# The long-range error of the second-order EL-HAV energy

The Eisenschitz–London–Hirschfelder–van der Avoird (EL-HAV) scheme is a symmetry-adapted perturbation theory in which the symmetry projector acts on the source term of each perturbation equation. We apply it to one electron on two nuclei of charge $Z$ a distance $R$ apart. With the monopole repulsion removed, the interaction energy tends to $-9/(4Z^2R^4)$ in atomic units. The second-order EL-HAV energy tends to $-41/(24Z^2R^4)$ instead. This page derives both limits and locates the origin of the difference.

## 1. Premises and notation

The electron is nonrelativistic, and the nuclei $a$ and $b$ are fixed point charges. We use Hartree atomic units and real wavefunctions. The limit considered is $R\to\infty$ at fixed $Z>0$.

Let $r_a$ and $r_b$ be the distances of the electron from the nuclei, and let $T=-\tfrac12\nabla^2$. The full Hamiltonian is $T-Z/r_a-Z/r_b+Z^2/R$. The fragment made of nucleus $a$ and the electron has charge $Z-1$, so its monopole repulsion with nucleus $b$ is $Z(Z-1)/R$. Subtracting this constant leaves

$$\Big(T-\frac{Z}{r_a}\Big)+\Big(\frac{Z}{R}-\frac{Z}{r_b}\Big).$$

Now measure lengths in units of $1/Z$ and energies in units of $Z^2$, and put $\rho=ZR$. The charge drops out:

$$H=h+v,\qquad h=T-\frac1{r_a},\qquad v=\frac1\rho-\frac1{r_b}. \tag{1}$$

This is the Hamiltonian of $\mathrm{H}_2^+$ at separation $\rho$. A scaled energy $\varepsilon(\rho)$ corresponds to $Z^2\varepsilon(ZR)$ hartree. We write $r=r_a$, and measure the coordinate $z=r\cos\theta$ from $a$ towards $b$.

The unperturbed state and its energy are

$$\phi=\frac{e^{-r}}{\sqrt\pi},\qquad \varepsilon_0=-\frac12 .$$

The reduced resolvent $G$ is zero on $\phi$ and is the inverse of $h-\varepsilon_0$ on the functions orthogonal to $\phi$:

$$G(h-\varepsilon_0)=(h-\varepsilon_0)G=1-|\phi\rangle\langle\phi| . \tag{2}$$

The first excited level of hydrogen lies at $-1/8$, which is $3/8$ above $\varepsilon_0$. Hence $G$ is a non-negative operator of norm $8/3$, independent of $\rho$.

Let $\Pi$ be the reflection in the plane midway between the nuclei. It exchanges $r_a$ and $r_b$, and it commutes with $T$ and $H$ but not with $h$. The projector on the functions symmetric ($\sigma=+1$) or antisymmetric ($\sigma=-1$) under $\Pi$, which turns $\phi$ into the gerade or ungerade combination of the two $1s$ states, respectively, is

$$A=\tfrac12(1+\sigma\Pi),\qquad A^2=A=A^\dagger,\qquad AH=HA .$$

In Section 8 we also use the standard theorem on the dissociation limit: as $\rho\to\infty$, the levels in each symmetry class tend to those of the separated atom. The lowest level of a class therefore tends to $-1/2$ and the next to $-1/8$.

## 2. The EL-HAV equations

We define the scheme by the equation

$$(h-\varepsilon_0)\psi=A(\Delta-\lambda v)\psi , \tag{3}$$

where $\lambda$ counts the order and $\Delta$ is the energy shift. To connect it with the Schrödinger equation, set $\lambda=1$ and apply $A$ to both sides. This gives $A(H-\varepsilon_0-\Delta)\psi=0$. Since $A$ commutes with $H$, the function $A\psi$, if it does not vanish, is an eigenfunction of $H$ with eigenvalue $\varepsilon_0+\Delta$.

Insert the formal series $\psi=\phi+\lambda\psi_1+\lambda^2\psi_2+\dots$ and $\Delta=\lambda\varepsilon_1+\lambda^2\varepsilon_2+\dots$, with $\langle\phi|\psi_n\rangle=0$. The first two orders are

$$(h-\varepsilon_0)\psi_1=-F,\qquad F\equiv A(v-\varepsilon_1)\phi ,$$

$$(h-\varepsilon_0)\psi_2=\varepsilon_2A\phi-A(v-\varepsilon_1)\psi_1 .$$

Both left sides are orthogonal to $\phi$. The first equation thus requires $\langle\phi|F\rangle=0$, and with (2) it yields

$$\varepsilon_1=N\langle\phi|Av|\phi\rangle,\qquad N=\frac1{\langle\phi|A|\phi\rangle},\qquad \psi_1=-GF . \tag{4}$$

Projecting the second equation on $\phi$ gives $\varepsilon_2=N\langle\phi|A(v-\varepsilon_1)|\psi_1\rangle$. All the operators are real and symmetric, so their order inside the expectation value may be reversed:

$$\varepsilon_2=N\langle\phi|(v-\varepsilon_1)\,A\,G\,(\varepsilon_1-v)\,A|\phi\rangle=-N\langle F|G|(v-\varepsilon_1)A\phi\rangle . \tag{5}$$

A constant added to $v$ shifts $\varepsilon_1$ by the same constant and leaves $v-\varepsilon_1$ unchanged. Removing the monopole repulsion has therefore not affected $\varepsilon_2$.

To bring (5) to a symmetric form, note that $(H-\varepsilon_0)A\phi=A(H-\varepsilon_0)\phi=Av\phi$. Splitting $H=h+v$ on the left and subtracting $\varepsilon_1A\phi$ gives

$$(v-\varepsilon_1)A\phi=F-(h-\varepsilon_0)A\phi .$$

The last term contributes nothing to (5). Indeed, (2) and $\langle F|\phi\rangle=0$ give $\langle F|G(h-\varepsilon_0)A\phi\rangle=\langle F|A\phi\rangle$, and this equals $\langle F|\phi\rangle=0$ because $AF=F$. Hence

$$\varepsilon_2=-N\langle F|G|F\rangle . \tag{6}$$

## 3. Two estimates for large separation

Call a function *local* if it is a polynomial in $r$ and $z$, independent of $\rho$, multiplied by $e^{-r}$. The symbol $O(\rho^{-n})$ applied to a function refers to its $L^2$ norm. The symbol $O(\rho^{-\infty})$ marks a quantity that falls faster than any power of $1/\rho$.

**Two-centre integrals.** For local functions $\chi$ and $\chi'$, the product $\chi\,\Pi\chi'$ contains the factor $e^{-r_a-r_b}$. The triangle inequality $r_a+r_b\ge\rho$ bounds this factor by $e^{-\rho/2}e^{-(r_a+r_b)/2}$. Once $e^{-\rho/2}$ is taken out, the remaining integral grows at most as a power of $\rho$, so

$$\langle\chi|\Pi\chi'\rangle=O(\rho^{-\infty}). \tag{7}$$

The same holds with an extra factor $1/r_a$ or $1/r_b$ in the integrand, because these singularities are integrable.

**Multipole expansion.** In the ball $r\le\rho/2$ we have the Legendre series

$$\frac1{r_b}=\sum_{\ell=0}^\infty\frac{r^\ell}{\rho^{\ell+1}}P_\ell(\cos\theta).$$

Since $|P_\ell|\le1$, the terms beyond $\ell=2$ add up to at most $2r^3/\rho^4$ in magnitude. Outside the ball a local function is exponentially small in $\rho$, and $1/r_b$ is square integrable near $b$. That region therefore contributes $O(\rho^{-\infty})$ to the norm. The $\ell=0$ term cancels the constant in $v$, and for any local $\chi$

$$v\chi=-\frac{z\chi}{\rho^2}-\frac{r^2P_2(\cos\theta)\,\chi}{\rho^3}+O(\rho^{-4}). \tag{8}$$

In particular $v\chi=O(\rho^{-2})$, which can be written as

$$\frac{\chi}{r_b}=\frac\chi\rho+O(\rho^{-2}). \tag{9}$$

## 4. First order and the source term

The first-order integrals are elementary in the spheroidal coordinates $\xi=(r_a+r_b)/\rho\ge1$ and $\eta=(r_a-r_b)/\rho\in[-1,1]$. After the azimuthal integration the volume element is $\tfrac{\pi}{4}\rho^3(\xi^2-\eta^2)\,d\xi\,d\eta$, and one finds

$$S\equiv\langle\phi|\Pi\phi\rangle=e^{-\rho}\Big(1+\rho+\frac{\rho^2}3\Big),$$

$$\langle\phi|v|\phi\rangle=e^{-2\rho}\Big(1+\frac1\rho\Big),\qquad \langle\Pi\phi|v|\phi\rangle=e^{-\rho}\Big(\frac1\rho-\frac{2\rho}3\Big).$$

Equation (4) becomes

$$N=\frac2{1+\sigma S},\qquad \varepsilon_1=\frac{e^{-2\rho}(1+1/\rho)+\sigma e^{-\rho}(1/\rho-2\rho/3)}{1+\sigma S}. \tag{10}$$

Thus $N=2+O(\rho^{-\infty})$ and $\varepsilon_1=O(\rho^{-\infty})$. The first order contributes no inverse power of $\rho$.

Define the dipole and quadrupole sources

$$g=z\phi,\qquad k=r^2P_2(\cos\theta)\,\phi .$$

Both are local. Under inversion through nucleus $a$, $g$ is odd, while $k$ and $\phi$ are even. A projector does not increase a norm, so (8) gives

$$F=-\frac{Ag}{\rho^2}-\frac{Ak}{\rho^3}+O(\rho^{-4}).$$

Because the norm of $G$ does not depend on $\rho$, we may insert this in (6) and estimate each remainder by the Cauchy–Schwarz inequality:

$$\varepsilon_2=-\frac{2}{\rho^4}\langle Ag|G|Ag\rangle-\frac4{\rho^5}\langle Ak|G|Ag\rangle+O(\rho^{-6}). \tag{11}$$

The source $Ag=\tfrac12(g+\sigma\Pi g)$ has two parts of equal norm, one at each nucleus. The resolvent $G$, however, contains the attraction of nucleus $a$ and not that of nucleus $b$. We therefore need $Gg$ and $G\Pi g$ separately.

## 5. Two dipole response functions

Both will follow from the equation

$$\Big(T+\frac12-\frac\kappa r\Big)y=g ,$$

taken with $\kappa=1$ for the Coulomb problem and $\kappa=0$ for a free particle at the same energy $\varepsilon_0$. Try $y=z\,q(r)\,\phi$. For a radial function $f$ we have $\nabla^2(zf)=z(f''+4f'/r)$. With $f=qe^{-r}$ the equation reduces to

$$-\frac12q''+q'-\frac{2q'}r+\frac{(2-\kappa)\,q}{r}=1 .$$

For a linear function $q=q_0+q_1r$, the constant terms require $(3-\kappa)q_1=1$, and the terms in $1/r$ require $(2-\kappa)q_0=2q_1$. The solutions for $\kappa=1$ and $\kappa=0$ are, respectively,

$$u=\Big(1+\frac r2\Big)z\phi,\qquad (h-\varepsilon_0)u=g , \tag{12}$$

$$w=\frac{1+r}3\,z\phi,\qquad (T-\varepsilon_0)w=g . \tag{13}$$

Both are local and odd. In particular $u$ is orthogonal to $\phi$, so (2) gives $Gg=u$. The operator $T-\varepsilon_0$ is bounded below by $1/2$ and is thus invertible, so $w=(T-\varepsilon_0)^{-1}g$.

The angular average of $z^2$ is $r^2/3$, and the radial moments of $\phi^2$ are

$$\langle r^n\rangle=4\int_0^\infty r^{n+2}e^{-2r}\,dr=\frac{(n+2)!}{2^{n+1}} .$$

With $\langle r^2\rangle=3$, $\langle r^3\rangle=15/2$ and $\langle r^4\rangle=45/2$ we obtain

$$\langle g|u\rangle=\frac13\Big(3+\frac{15}4\Big)=\frac94,\qquad \langle g|w\rangle=\frac19\Big(3+\frac{15}2\Big)=\frac76, \tag{14}$$

$$\langle w|w\rangle=\frac1{27}\Big(3+15+\frac{45}2\Big)=\frac32 . \tag{15}$$

The free-particle value can be confirmed in momentum space. The normalised Fourier transform of $\phi$ is $2\sqrt2/[\pi(1+p^2)^2]$. Multiplication by $z$ becomes $i\,\partial/\partial p_z$, and $(T-\varepsilon_0)^{-1}$ becomes multiplication by $2/(1+p^2)$. After the angular integration,

$$\langle g|(T-\varepsilon_0)^{-1}|g\rangle=\frac{1024}{3\pi}\int_0^\infty\frac{p^4\,dp}{(1+p^2)^7}=\frac76 .$$

## 6. The resolvent at the other nucleus

We now show that $G$ acts on $\Pi g$ as the free-particle resolvent does, up to a correction of order $1/\rho$. Since $T$ commutes with $\Pi$, equation (13) gives $(T-\varepsilon_0)\Pi w=\Pi g$. Adding the potential of nucleus $a$, we have

$$(h-\varepsilon_0)\Pi w=\Pi g-s,\qquad s\equiv\frac{\Pi w}{r_a}=\Pi\Big(\frac{w}{r_b}\Big).$$

The reflection preserves norms, so $s=O(\rho^{-1})$ by (9). Apply $G$ to both sides and use (2). The overlap $\langle\phi|\Pi w\rangle$ that appears is covered by (7), and therefore

$$G\,\Pi g=\Pi w+Gs+O(\rho^{-\infty}). \tag{16}$$

As $G$ is bounded, $Gs=O(\rho^{-1})$. The leading term $\Pi w$ is the free-particle response centred on $b$.

For the diagonal matrix element we use (16) twice. The first use gives

$$\langle\Pi g|G|\Pi g\rangle=\langle g|w\rangle+\langle G\Pi g|s\rangle+O(\rho^{-\infty}),$$

where the symmetry of $G$ has moved it to the left. The second use, in the middle term, gives

$$\langle\Pi g|G|\Pi g\rangle=\langle g|w\rangle+\langle w|r_b^{-1}|w\rangle+\langle s|G|s\rangle+O(\rho^{-\infty}).$$

By (9), $\langle w|r_b^{-1}|w\rangle=\langle w|w\rangle/\rho+O(\rho^{-2})$. The next term lies between $0$ and $\tfrac83\|s\|^2$, so it is $O(\rho^{-2})$. With (14) and (15),

$$\langle\Pi g|G|\Pi g\rangle=\frac76+\frac3{2\rho}+O(\rho^{-2}). \tag{17}$$

## 7. The second-order energy

Expand the first matrix element in (11):

$$\langle Ag|G|Ag\rangle=\frac14\Big[\langle g|G|g\rangle+2\sigma\langle g|G|\Pi g\rangle+\langle\Pi g|G|\Pi g\rangle\Big].$$

The first term in the bracket is $\langle g|u\rangle=9/4$. The second is $2\sigma\langle u|\Pi g\rangle$, which is $O(\rho^{-\infty})$ by (7). The third is given by (17).

For the second matrix element in (11), equations (12) and (16) give

$$GAg=\tfrac12(u+\sigma\Pi w)+O(\rho^{-1}), \tag{18}$$

and hence

$$\langle Ak|G|Ag\rangle=\frac14\Big[\langle k|u\rangle+\langle k|w\rangle+\sigma\langle k|\Pi w\rangle+\sigma\langle\Pi k|u\rangle\Big]+O(\rho^{-1}).$$

The first two overlaps vanish because $k$ is even and $u$ and $w$ are odd. The other two are $O(\rho^{-\infty})$ by (7). This matrix element is therefore $O(\rho^{-1})$, and it enters $\varepsilon_2$ at order $\rho^{-6}$ or beyond.

Collecting the terms, for either sign of $\sigma$,

$$\boxed{\;\varepsilon_2=-\frac1{2\rho^4}\Big(\frac94+\frac76+\frac3{2\rho}\Big)+O(\rho^{-6})=-\frac{41}{24\rho^4}-\frac3{4\rho^5}+O(\rho^{-6})\;} \tag{19}$$

The prefactor $1/2$ is the product of $N\to2$ and the factor $1/4$ from the two projectors.

## 8. The eigenvalue at large separation

Let $\varepsilon_0+\Delta_\sigma$ be the lowest eigenvalue of $H$ in the symmetry class $\sigma$. We find its asymptotic form without using (3), from the trial function $A\chi$ with

$$\chi=\phi+\frac u{\rho^2}.$$

By (12) and (8),

$$(H-\varepsilon_0)\chi=v\phi+\frac g{\rho^2}+\frac{vu}{\rho^2}=-\frac k{\rho^3}+O(\rho^{-4}). \tag{20}$$

The dipole source has cancelled. Since $A$ commutes with $H$, the residual $(H-\varepsilon_0)A\chi$ is also $O(\rho^{-3})$.

Let $m$ be the mean energy of the trial function. By (7), the terms containing $\Pi$ contribute $O(\rho^{-\infty})$ to its numerator and denominator, so

$$m-\varepsilon_0=\frac{\langle\chi|H-\varepsilon_0|\chi\rangle}{\langle\chi|\chi\rangle}+O(\rho^{-\infty}).$$

The denominator is $1+O(\rho^{-4})$, and the numerator is

$$\langle\phi|v|\phi\rangle+\frac{2\langle u|v|\phi\rangle}{\rho^2}+\frac{\langle u|g\rangle+\langle u|v|u\rangle}{\rho^4}.$$

Here $\langle\phi|v|\phi\rangle$ is exponentially small, and $\langle u|v|u\rangle=O(\rho^{-2})$. Equation (8) with $\langle u|k\rangle=0$ gives $\langle u|v|\phi\rangle=-9/(4\rho^2)+O(\rho^{-4})$. Thus

$$m-\varepsilon_0=-\frac9{2\rho^4}+\frac9{4\rho^4}+O(\rho^{-6}).$$

Let $\delta^2$ be the variance of $H$ in the trial state, and let $\varepsilon'$ be the second level of the same symmetry class. Provided $m<\varepsilon'$, the variational principle and Temple's inequality give

$$m-\frac{\delta^2}{\varepsilon'-m}\le\varepsilon_0+\Delta_\sigma\le m .$$

By the dissociation limit, $\varepsilon'-m\to3/8$, so the condition holds at large $\rho$. The variance is at most $\|(H-\varepsilon_0)A\chi\|^2/\|A\chi\|^2$. This is $O(\rho^{-6})$ by (20), since $\|A\chi\|^2\to1/2$. The two bounds thus differ by $O(\rho^{-6})$, and

$$\Delta_\sigma=-\frac9{4\rho^4}+O(\rho^{-6}). \tag{21}$$

The leading term is $-\langle g|G|g\rangle/\rho^4$, the second-order polarisation energy of the atom in the field $1/\rho^2$ of the other nucleus.

## 9. Comparison

Dividing (19) by (21) gives

$$\frac{\varepsilon_2}{\Delta_\sigma}=\frac{41}{54}+\frac1{3\rho}+O(\rho^{-2}). \tag{22}$$

The relative error of the second-order energy thus tends to $13/54$ rather than to zero. In addition, $\varepsilon_2$ contains a term in $\rho^{-5}$ that the eigenvalue lacks. The part of the energy left over after two orders is

$$\Delta_\sigma-\varepsilon_1-\varepsilon_2=-\frac{13}{24\rho^4}+\frac3{4\rho^5}+O(\rho^{-6}).$$

If the EL-HAV series sums to $\Delta_\sigma$ at $\lambda=1$, its third and higher orders must together supply this remainder, which starts with the same power of $\rho$ as the second order.

The origin of the deficit is visible in the first-order function. From (4), (18) and the identity $A\Pi=\sigma A$,

$$A\psi_1=\frac1{\rho^2}\,A\,\frac{u+w}2+O(\rho^{-3}).$$

The trial function that reproduces (21) has $u$ in the place of $(u+w)/2$. The projector in (3) moves half of the source to nucleus $b$, whose attraction belongs to $v$ and is absent from $G$. That half responds as a free particle at energy $\varepsilon_0$, with the coefficient $7/6$ in place of $9/4$. The weak potential $-1/\rho$ that it feels from the distant nucleus $a$ produces the $\rho^{-5}$ term, as Section 6 shows.

Restoring the charge by the scaling of Section 1, the second-order energy and the interaction energy in hartree are

$$E^{(2)}=-\frac{41}{24Z^2R^4}-\frac3{4Z^3R^5}+O(R^{-6}),\qquad E_{\rm int}=-\frac9{4Z^2R^4}+O(R^{-6}). \tag{23}$$

The limiting ratio $41/54$ is the same for every $Z$ and for both symmetries.

## 10. Numerical illustration: two nuclei with $Z=3$

Take one electron on two nuclei of charge $Z$ = 3, that is, $\mathrm{Li}^{2+}$ interacting with $\mathrm{Li}^{3+}$, with the monopole repulsion $6/R$ removed. Equation (23) becomes

$$E^{(2)}=-\Big(\frac18+\frac7{108}\Big)\frac1{R^4}-\frac1{36R^5}+O(R^{-6}),\qquad E_{\rm int}=-\frac1{4R^4}+O(R^{-6}).$$

Choose $R$ = 10 bohr, or 0.529 nm, so that $\rho$ = 30. The overlap is $S$ = 3.10 × 10⁻¹¹, and (10) gives a first-order energy of −1.68 × 10⁻¹¹ hartree for the gerade state. The table lists the terms displayed in (23), without the $O(R^{-6})$ remainders.

| Term | Energy (hartree) | Energy (meV) |
|---|---|---|
| Half of the polarisation term, $-1/(8R^4)$ | −1.25 × 10⁻⁵ | −0.340 |
| Half of the free-particle term, $-7/(108R^4)$ | −6.48 × 10⁻⁶ | −0.176 |
| Their sum, the $R^{-4}$ term of $E^{(2)}$ | −1.90 × 10⁻⁵ | −0.517 |
| The $R^{-5}$ term of $E^{(2)}$ | −2.78 × 10⁻⁷ | −0.00756 |
| $E^{(2)}$ through $R^{-5}$ | −1.93 × 10⁻⁵ | −0.524 |
| $E_{\rm int}$ through $R^{-5}$ | −2.50 × 10⁻⁵ | −0.680 |

At this order the second-order EL-HAV energy recovers 77.0 % of the polarisation attraction and misses 0.156 meV. Increasing the separation does not close the relative gap: by (22), the recovered share tends to 75.9 % as $R\to\infty$.

How does the recovered share approach this limit, and what makes it up? The plot shows the terms of $E^{(2)}$ displayed in (23) as percentages of $-9/(4Z^2R^4)$, against $R$ at fixed $Z$ = 3. The half of the source at nucleus $a$ supplies 50.0 % and the free-particle half at $b$ adds only 25.9 %, while the small excess from the $R^{-5}$ term fades as $1/R$ and leaves 24.1 % of the attraction missing.

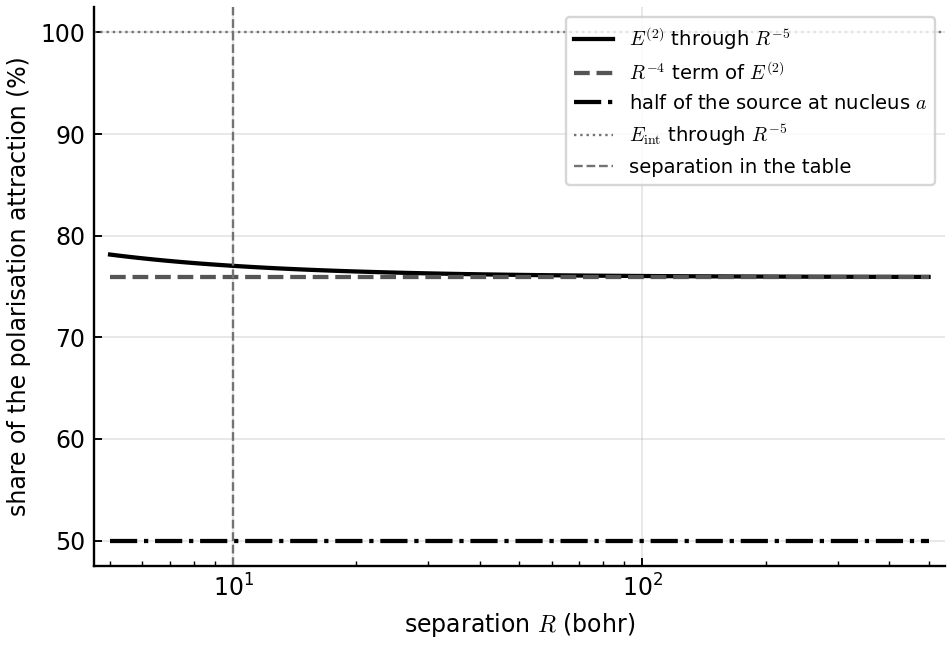

